The 3 dB limit of the broadband resistive mixer, derived in two ways

The circuit and the claim

A subharmonic mixer receives a signal at 340 GHz and delivers an intermediate frequency (IF) of 2 GHz. Its local oscillator (LO) runs at 169.0 GHz, so that twice the LO frequency plus the IF equals the signal frequency. The image lies at twice the LO frequency minus the IF, which is 336.0 GHz.

The mixing element is a model: two identical diodes in antiparallel, each with current Is[exp(v/V₀) − 1], with no capacitance and no series resistance. The pair carries i = 2Is sinh(v/V₀), and its small-signal conductance is

g = (2Is/V₀) cosh(v/V₀).

This is positive and even in v. A pump voltage zV₀ cos(ω_LO t) therefore makes g repeat twice per LO cycle, at the angular frequency ω_p = 2ω_LO. Write θ = ω_p t and expand

g(t) = Σ g_k exp(ikθ), with g_k = (2Is/V₀) I_2k(z),

where I_2k is the modified Bessel function. The coefficients are two-sided: g(t) = g₀ + 2g₁ cos θ + 2g₂ cos 2θ + …

The small-signal voltage across the pair is taken to exist at three frequencies, all other sidebands being short-circuited:

v(t) = Re Σ V_n exp[i(ω_IF + nω_p)t], n = 1, 0, −1.

Here n = 1 is the signal, n = 0 the IF and n = −1 the image, written at its negative frequency. Twice the IF is not a multiple of the pump frequency, so the three powers add. From i = gv follows

I_m = Σ_n g_(m−n) V_n, or I = GV.

Signal and image see the same real conductance y_s > 0, and the IF sees a real load y_L > 0. A source current of peak amplitude J at the signal port has the available power |J|²/(8y_s). Kirchhoff's current law for all three ports reads

(G + Y)V = (J, 0, 0), Y = diag(y_s, y_L, y_s).

With Z = (G + Y)⁻¹, the IF voltage is V₀,IF = Z₀₁J and the load receives y_L|Z₀₁J|²/2. The conversion gain, IF load power over available signal power, is

T = 4 y_s y_L |Z₀₁|².

Claim: T ≤ 1/2. The conversion loss 1/T is at least 2, or 3.010 dB, the "3 dB" of the name.

First derivation: power balance and mirror symmetry

Step 1. Positivity. For any set of voltages u_n,

u†Gu = ⟨g(t) |Σ u_n exp(inθ)|²⟩ ≥ 0,

where ⟨ ⟩ is the average over one period of θ. Since g is real, g_(−k) is the complex conjugate of g_k, and G is Hermitian. Adding the positive diagonal matrix Y makes A = G + Y Hermitian and positive definite. Hence Z exists, is Hermitian, and has Z₀₀ > 0.

Step 2. Power balance. Write Z = ZAZ = ZGZ + ZYZ and take the element with both indices 0:

Z₀₀ = u†Gu + y_L Z₀₀² + y_s(|Z₀₁|² + |Z₀,₋₁|²),

where u is the column of Z that belongs to the IF port. This is the balance for a unit current injected at the IF port: the injected power is shared between the diodes and the three terminations. Dropping the nonnegative diode term gives

y_s(|Z₀₁|² + |Z₀,₋₁|²) ≤ Z₀₀ − y_L Z₀₀².

Step 3. Available power. From (1 − 2y_L Z₀₀)² ≥ 0 follows Z₀₀ − y_L Z₀₀² ≤ 1/(4y_L). Multiplying the inequality of step 2 by 4y_L yields

4 y_s y_L |Z₀₁|² + 4 y_s y_L |Z₀,₋₁|² ≤ 1.

The first term is the gain from signal to IF, the second the gain from image to IF. Their sum cannot exceed 1.

Step 4. Mirror symmetry. Let P exchange the signal and image indices and leave the IF index in place. Then

(PGP)_mn = g_(n−m) = (g_(m−n))*.

Y is real and has equal entries at signal and image, so PYP = Y = Y*. Together PAP = A*, and inversion gives PZP = Z*. Its element (0, 1) reads Z₀,₋₁ = Z₀₁*.

The two gains are therefore equal. Two equal numbers whose sum is at most 1 are each at most 1/2:

T ≤ 1/2.

Second derivation: solve the circuit and optimise it

Step 1. Reduce three ports to two. The pump waveform is even in time, so all g_k are real and G is symmetric, that is, reciprocal. The three equations are

(g₀ + y_s)V₁ + g₁V₀,IF + g₂V₋₁ = J
g₁V₁ + (g₀ + y_L)V₀,IF + g₁V₋₁ = 0
g₂V₁ + g₁V₀,IF + (g₀ + y_s)V₋₁ = 0.

Add the first and the third, with S = V₁ + V₋₁:

(g₀ + g₂ + y_s)S + 2g₁V₀,IF = J
g₁S + (g₀ + y_L)V₀,IF = 0.

Eliminating S gives

V₀,IF = −g₁J / [(g₀ + g₂ + y_s)(g₀ + y_L) − 2g₁²].

Step 2. Normalise. Define

x = y_s/(g₀ + g₂), w = y_L/g₀, ε = 2g₁²/[g₀(g₀ + g₂)].

The gain becomes

T = 2εxw / [(1 + x)(1 + w) − ε]².

Step 3. Bound ε. With c = cos θ, the coefficients are g₀ = ⟨g⟩, g₁ = ⟨gc⟩ and g₀ + g₂ = ⟨g(1 + cos 2θ)⟩ = 2⟨gc²⟩. Therefore

ε = ⟨gc⟩² / (⟨g⟩⟨gc²⟩).

The Cauchy–Schwarz inequality with the positive weight g gives ε ≤ 1. Equality requires c to be constant wherever g is nonzero. The diode pair has g > 0 at all times, so here ε < 1.

Step 4. Optimise the terminations. Put p = √(xw). Since x + w ≥ 2p,

(1 + x)(1 + w) − ε ≥ (1 + p)² − ε,

with equality at x = w. Hence

√T ≤ √(2ε) p/[(1 + p)² − ε] = √(2ε) / [2 + p + (1 − ε)/p].

With r = √(1 − ε), the sum p + r²/p has its minimum 2r at p = r. Using ε = (1 − r)(1 + r),

T_max = ε / [2(1 + r)²] = (1/2)(1 − r)/(1 + r).

Because r > 0, T_max is below 1/2. The claim follows again, now with the optimum terminations

y_s = r(g₀ + g₂), y_L = r g₀.

The bound cannot be tightened for the whole class of positive waveforms. When g is concentrated ever more narrowly around θ = 0, c tends to 1 wherever g has weight, ε tends to 1, r tends to 0 and T_max tends to 1/2.

Numbers for the diode pair

For the diode pair, ε = 2I₂(z)²/{I₀(z)[I₀(z) + I₄(z)]}. Four assumed pump ratios z give these smallest losses:

z = 5: ε = 0.6956, loss 8.40 dB
z = 10: ε = 0.9147, loss 5.62 dB
z = 20: ε = 0.9789, loss 4.28 dB
z = 40: ε = 0.9948, loss 3.64 dB

The loss falls from line to line and stays above 3.010 dB.

The plot below shows the smallest loss of the diode pair against the pump ratio z, with the terminations set to their optimum at each z and all sidebands beyond the three short-circuited. The loss drops steeply at small z and then flattens, and at z = 40 it still lies 0.63 dB above the horizontal line that marks the limit.

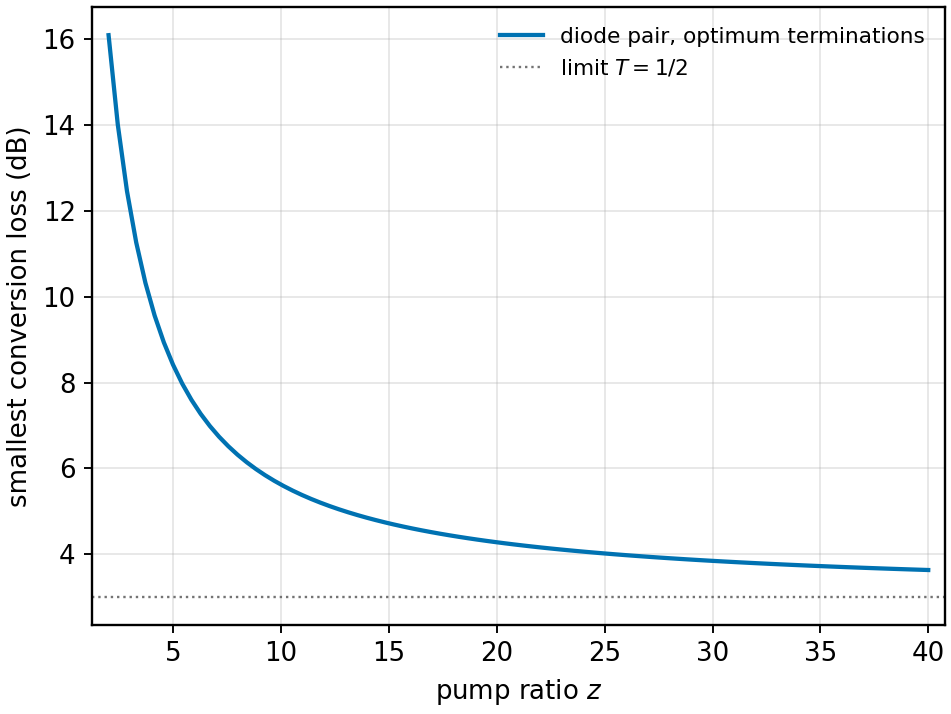

Take z = 10 and an assumed average conductance g₀ equal to that of a 50 Ω resistor. The optimum is then a resistance of 119 Ω at both signal and image, and an IF load of 171 Ω. These values belong to the model.

What each route assumes

Both routes assume a real, nonnegative conductance g(t) set by the pump alone, a small signal that obeys i = gv, equal real terminations at signal and image, and a real IF load.

The first route needs no even waveform. It uses that G is Hermitian and positive, which holds for complex g_k too, so reciprocity in the sense of a symmetric G is not required. It also admits further sidebands n = ±2, ±3, … with positive real terminations that are equal for n and −n: A remains Hermitian and positive definite, the mirror step is unchanged, and each new termination adds a nonnegative term to the power balance. If signal and image terminations differ, step 4 is lost, and the power balance limits the sum of the two gains to 1.

The second route uses real g₁ and g₂, which a waveform even about the chosen time origin ensures, and short circuits at all sidebands beyond the three. In return it gives the attainable gain for a given waveform and the terminations that produce it.